# Appendix A. Dissociation enthalpy and entropy of ammonium fluorosilicate from closed-vessel pressures

## A.1 Model and data

A salt-forming etch cycle is taken to leave a layer of ammonium fluorosilicate, which is then removed by heating. The problem is to infer the enthalpy and entropy of the removal reaction, with their uncertainties, from pressures read above the salt in a closed vessel. Full dissociation is the reaction

$$
\mathrm{(NH_4)_2SiF_6(s)\rightleftharpoons SiF_4(g)+2\,NH_3(g)+2\,HF(g)}. \tag{A1}
$$

In general, one formula unit releases $\nu_i$ molecules of gas $i$, with total $\nu=\sum_i\nu_i$. Reaction (A1) has $\nu_i=1,2,2$ and $\nu=5$. A hypothetical rival, the release of SiF₄ and two undissociated NH₄F molecules, has $\nu=3$. The data are to decide between the two.

The model rests on four premises.

1. The salt is a pure solid of unit activity and is the sole condensed phase. Its volume is neglected, and some of it remains at every reading.
2. The gases are ideal and neither associate nor react with the walls.
3. The vessel is evacuated before heating and is at equilibrium at a uniform temperature $T$ when its total pressure $P$ is read.
4. The standard reaction enthalpy $\Delta H$ and entropy $\Delta S$, both per mole of salt, are constant over the temperature interval of the data. The standard pressure is $p^\circ$ = 100 kPa.

All readings below are made for the exercise and rounded as data are, so the inferred parameters describe the model salt and are not measured properties of the compound. The first set is a pressure curve.

| Reading $k$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $T_k$ (K) | 350 | 370 | 390 | 410 | 430 |
| $P_k$ (Pa) | 2.81 | 13.0 | 54.4 | 188 | 599 |

Each pressure has a relative standard deviation $u_P$ = 1.0 % and each temperature a standard deviation $\sigma_T$ = 0.2 K. These errors include the rounding, have zero mean and are mutually independent.

The second set is a separate weighing run with the same independent errors in pressure and temperature. A vessel of volume $V$ = 0.0100 m³, with relative standard deviation $u_V$ = 0.5 %, reaches 595 Pa at 430 K. The mass that has passed from the solid into the gas is $\Delta m$ = 60.1 mg, with standard deviation $\sigma_m$ = 0.5 mg. The mass of one formula unit is given as $m_f$ = 178.15 amu.

## A.2 The dissociation pressure

An ideal gas at partial pressure $p_i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant. At equilibrium $\sum_i\nu_i\mu_i$ equals the chemical potential of the solid. This gives the law of mass action,

$$
K\equiv\prod_i p_i^{\nu_i}=(p^\circ)^{\nu}\exp\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right), \tag{A2}
$$

in which $K$ has the unit of pressure to the power $\nu$.

By premise 3 all the gas comes from the salt, so the partial pressures stand in the stoichiometric ratio, $p_i=\nu_iP/\nu$. Substitution gives $K=(P/\nu)^\nu\prod_i\nu_i^{\nu_i}$, and the dissociation pressure is

$$
P=\nu\left(\frac{K}{\prod_i\nu_i^{\nu_i}}\right)^{1/\nu}. \tag{A3}
$$

It depends neither on the vessel volume nor on the amount of salt. For reaction (A1) it reads $P=5(K/16)^{1/5}$.

Inserting (A2) and taking the logarithm gives

$$
\ln\frac{P}{p^\circ}=\ln c+\frac{\Delta S}{\nu R}-\frac{\Delta H}{\nu RT},\qquad c=\nu\prod_i\nu_i^{-\nu_i/\nu}, \tag{A4}
$$

with $c$ = 2.872 for reaction (A1). The slope against reciprocal temperature is therefore

$$
\frac{d\ln P}{d(1/T)}=-\frac{\Delta H}{\nu R}\equiv-\frac{\Delta H_{\mathrm{app}}}{R}. \tag{A5}
$$

The apparent enthalpy $\Delta H_{\mathrm{app}}=\Delta H/\nu$ is the enthalpy per mole of gas released. For full dissociation it is one fifth of the reaction enthalpy.

With $x=1/T$ and $y=\ln(P/p^\circ)$, Eq. (A4) is the straight line $y=A-Bx$. Its inversion is

$$
\Delta H=\nu RB,\qquad \Delta S=\nu R\,(A-\ln c). \tag{A6}
$$

For any choice of the $\nu_i$, Eq. (A6) supplies a pair $\Delta H,\Delta S$ that reproduces the same $A$ and $B$. The pressure curve therefore cannot distinguish the two candidate reactions, and $\nu$ has to come from the weighing run.

## A.3 The number of gas molecules

The lost mass corresponds to $\Delta m/m_f$ formula units and hence to $\nu\,\Delta m/m_f$ gas molecules. The ideal gas law puts this number equal to $PV/k_BT$, where $k_B$ is the Boltzmann constant, so that

$$
\nu=\frac{m_fPV}{\Delta m\,k_BT}. \tag{A7}
$$

To first order the relative error of $\nu$ is a signed sum of the relative errors of the four readings. Since these are independent, their variances add:

$$
\left(\frac{\sigma_\nu}{\nu}\right)^2=u_P^2+u_V^2+\left(\frac{\sigma_m}{\Delta m}\right)^2+\left(\frac{\sigma_T}{T}\right)^2. \tag{A8}
$$

The run gives $\nu$ = 4.93 ± 0.07, where ± denotes one standard deviation, as it does below. The value 5 lies 1.0 standard deviations from this estimate and the value 3 lies 28 away, so the rival reaction is rejected. From here on $\nu$ is fixed at the integer 5 and contributes no error to Eq. (A6).

## A.4 The fit and its random errors

Let reading $k$ have a relative pressure error $e_P$ and a temperature reading that is too high by $e_T$. The true reciprocal temperature is then $x_k+e_T/T_k^2$ to first order, and the point is displaced from the true line by

$$
\delta y_k=e_P-\frac{B\,e_T}{T_k^2}. \tag{A9}
$$

Its variance $s_k^2$ and its weight $w_k$ are

$$
s_k^2=u_P^2+\left(\frac{B\sigma_T}{T_k^2}\right)^2,\qquad w_k=\frac{1}{s_k^2}. \tag{A10}
$$

The weights are evaluated once, with the value $B$ = 10087 K from the line through the two end points, and are then held fixed. Define

$$
W=\sum_kw_k,\quad \bar x=\frac{\sum_kw_kx_k}{W},\quad \bar y=\frac{\sum_kw_ky_k}{W},\quad D=\sum_kw_k(x_k-\bar x)^2 .
$$

The residuals are $r_k=y_k-A+Bx_k$. Setting the derivatives of $\chi^2=\sum_kw_kr_k^2$ with respect to $A$ and $B$ to zero gives

$$
B=-\frac1D\sum_kw_k(x_k-\bar x)\,y_k,\qquad A=\bar y+B\bar x. \tag{A11}
$$

These estimates are linear in the $y_k$. Any set of displacements $\delta y_k$ therefore changes them by

$$
\delta\bar y=\frac1W\sum_kw_k\,\delta y_k,\qquad \delta B=-\frac1D\sum_kw_k(x_k-\bar x)\,\delta y_k, \tag{A12}
$$

and, through Eq. (A6), changes the parameters by

$$
\delta(\Delta H)=\nu R\,\delta B,\qquad \delta(\Delta S)=\nu R\,(\delta\bar y+\bar x\,\delta B). \tag{A13}
$$

For independent displacements of variance $1/w_k$, squaring and averaging Eq. (A12) gives $\operatorname{var}\bar y=1/W$ and $\operatorname{var}B=1/D$. The covariance of $\bar y$ and $B$ is proportional to $\sum_kw_k(x_k-\bar x)$, which vanishes by the definition of $\bar x$. The standard deviations of $\Delta H$ and $\Delta S$ and their correlation coefficient follow from Eq. (A13):

$$
\sigma_H=\frac{\nu R}{\sqrt D},\qquad \sigma_S=\nu R\sqrt{\frac1W+\frac{\bar x^2}{D}},\qquad \rho=\frac{\bar x}{\sqrt{\bar x^2+D/W}}. \tag{A14}
$$

The factor $\nu$ that converts the apparent enthalpy into the reaction enthalpy multiplies its error as well, so the two have the same relative uncertainty.

The pressure curve gives $A$ = 18.36 ± 0.10 and $B$ = 10098 ± 41 K, with the following residuals.

| Reading $k$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $s_k$ (%) | 1.93 | 1.78 | 1.66 | 1.56 | 1.48 |
| $r_k/s_k$ | 0.50 | -1.01 | 0.83 | -0.59 | 0.28 |

The minimum is $\chi^2$ = 2.4, below the expectation of 3 for five points and two fitted parameters. The scatter thus gives no reason to abandon premise 4. The inferred parameters are:

| Quantity | Value | Standard deviation |
|---|---|---|
| $\Delta H_{\mathrm{app}}$ (kJ/mol) | 83.96 | 0.34 |
| $\Delta H$ (kJ/mol) | 419.8 | 1.7 |
| $\Delta S$ (J/(mol K)) | 719.5 | 4.3 |

With the rejected value $\nu=3$, the same slope would have given $\Delta H$ = 252 kJ/mol. Omitting $c$ from Eq. (A6) would have raised $\Delta S$ by $\nu R\ln c$ = 43.9 J/(mol K).

The correlation coefficient is $\rho$ = 0.9974, because the weighted spread $\sqrt{D/W}$ of the reciprocal temperatures is a fraction 0.072 of their mean. The errors of $\Delta H$ and $\Delta S$ therefore compensate in the standard Gibbs energy $\Delta G=\Delta H-T\Delta S$. At $\bar T=1/\bar x$ = 393.2 K the slope drops out, leaving $\Delta G=\nu R\bar T(\ln c-\bar y)$ with standard deviation $\nu R\bar T/\sqrt W$. The result is $\Delta G$ = 136.91 ± 0.12 kJ/mol, with an uncertainty less than a tenth of $\sigma_H$.

## A.5 Systematic errors

Equations (A12) and (A13) also carry errors that are common to all readings. Four such faults are considered one at a time, each with an assumed size. A shift is defined as the inferred value minus the value that faultless readings would give.

**Gauge factor.** If every pressure is read too high by a factor $1+g$, then $\delta y_k=\ln(1+g)$ is the same for all $k$. The slope and the residuals are unchanged, and $\Delta S$ shifts by $\nu R\ln(1+g)$. The assumed size is $g$ = 2 %.

**Thermometer offset.** If every temperature is read too high by $\theta$, Eq. (A9) gives $\delta y_k=-B\theta/T_k^2$ to first order. The assumed offset is $\theta$ = 1 K.

**Inert gas.** Suppose that each reading includes a pressure $b$ of a gas that takes no part in the reaction, with an assumed $b$ = 0.2 Pa. With $\varepsilon_k=b/P_k$, the salt supplies $P_k(1-\varepsilon_k)$, so that

$$
\delta y_k=-\ln(1-\varepsilon_k)=\varepsilon_k+O(\varepsilon_k^2). \tag{A15}
$$

**Excess ammonia.** Suppose instead that the same pressure $b$ is ammonia beyond the stoichiometric share. The mole fractions of SiF₄, HF and NH₃ are then $\tfrac15(1-\varepsilon_k)$, $\tfrac25(1-\varepsilon_k)$ and $\tfrac25(1+\tfrac32\varepsilon_k)$. Equation (A2) becomes

$$
K=16\left(\frac{P_k}{5}\right)^5(1-\varepsilon_k)^3\left(1+\tfrac32\varepsilon_k\right)^2 .
$$

Comparison with Eq. (A3) at the same $K$ gives

$$
\delta y_k=-\tfrac35\ln(1-\varepsilon_k)-\tfrac25\ln\left(1+\tfrac32\varepsilon_k\right)=\tfrac34\varepsilon_k^2+O(\varepsilon_k^3). \tag{A16}
$$

The linear term cancels: to first order, the added ammonia suppresses the dissociation by as much pressure as it brings in.

The resulting shifts, with the logarithmic forms used in Eqs. (A15) and (A16), are:

| Fault | $\delta(\Delta H)$ (kJ/mol) | $\delta(\Delta S)$ (J/(mol K)) |
|---|---|---|
| Gauge factor | 0 | 0.82 |
| Thermometer offset | 2.17 | 2.78 |
| Inert gas | -4.76 | -11.51 |
| Excess ammonia | -0.22 | -0.54 |

The thermometer offset raises $\Delta H$ by more than $\sigma_H$. The inert gas raises the coldest point most, flattens the line and lowers $\Delta H$ by more than $2\sigma_H$. The same pressure of ammonia lowers it by less than $\sigma_H/5$.

The pressure $b$ is varied in the figure, which shows on logarithmic axes how far each gas lowers the inferred $\Delta H$, with the five readings and their weights held fixed. For small $b$ the shift grows as $b$ for the inert gas and as $b^2$ for ammonia, as Eqs. (A15) and (A16) require. It reaches the random error $\sigma_H$ = 1.7 kJ/mol at about 0.07 Pa of inert gas, but only at about 0.6 Pa of ammonia.

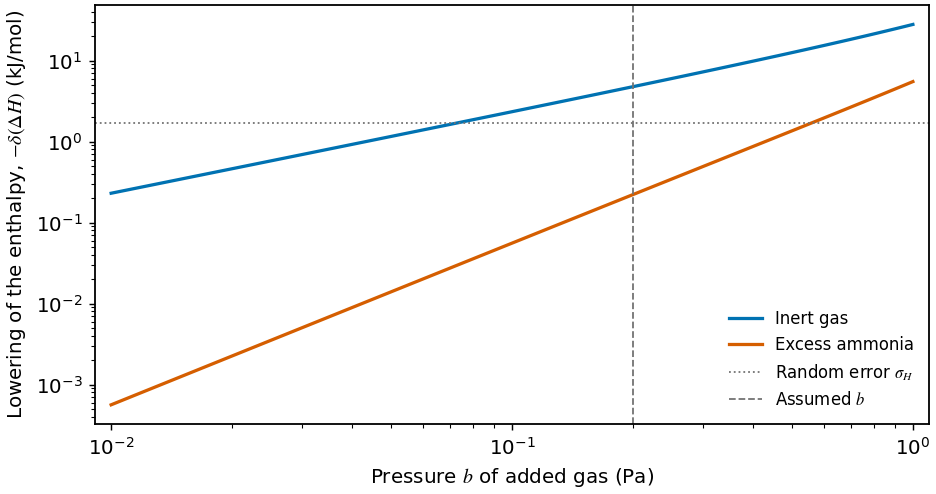

## A.6 The temperature at which the salt is removed

Let an etch chamber hold the partial pressures above the layer at 1 Pa of SiF₄, 50 Pa of NH₃ and 20 Pa of HF, all taken as free of error. With $Q=\prod_ip_i^{\nu_i}$ formed from these pressures, the Gibbs energy of dissociation is $RT\ln(Q/K)$. Since $\Delta H>0$, $K$ rises with temperature, and the salt dissociates above the temperature $T_*$ at which $K=Q$.

By Eq. (A3), $T_*$ is the temperature at which the closed-vessel pressure equals $P_Q=5(Q/16)^{1/5}$, here 45.5 Pa. With $y_Q=\ln(P_Q/p^\circ)$, the fitted line gives

$$
x_*=\frac1{T_*}=\bar x+\frac{\bar y-y_Q}{B}. \tag{A17}
$$

Its variation is $\delta x_*=[\delta\bar y-(x_*-\bar x)\,\delta B]/B$. Because $\bar y$ and $B$ are uncorrelated and $\delta T_*=-T_*^2\,\delta x_*$, the standard deviation of $T_*$ is

$$
\sigma_*=\frac{T_*^2}{B}\sqrt{\frac1W+\frac{(x_*-\bar x)^2}{D}}. \tag{A18}
$$

The random errors give $T_*$ = 387.54 ± 0.11 K, which lies inside the interval covered by premise 4. Treating $\Delta H$ and $\Delta S$ as independent would replace $(x_*-\bar x)^2$ by $x_*^2+\bar x^2$ and give 2.2 K, an overestimate by a factor of 19.

Differentiating $\ln K(T_*)=\ln Q$ with respect to one partial pressure, with the others fixed, gives

$$
\frac{\partial T_*}{\partial\ln p_i}=\frac{\nu_iRT_*^2}{\Delta H}. \tag{A19}
$$

This is 2.97 K for SiF₄ and 5.95 K for either NH₃ or HF. The sum over the three gases is $RT_*^2/\Delta H_{\mathrm{app}}$ = 14.9 K. The apparent enthalpy thus sets the response of the threshold to a common scaling of all three pressures, and $\Delta H/\nu_i$ sets its response to gas $i$ alone.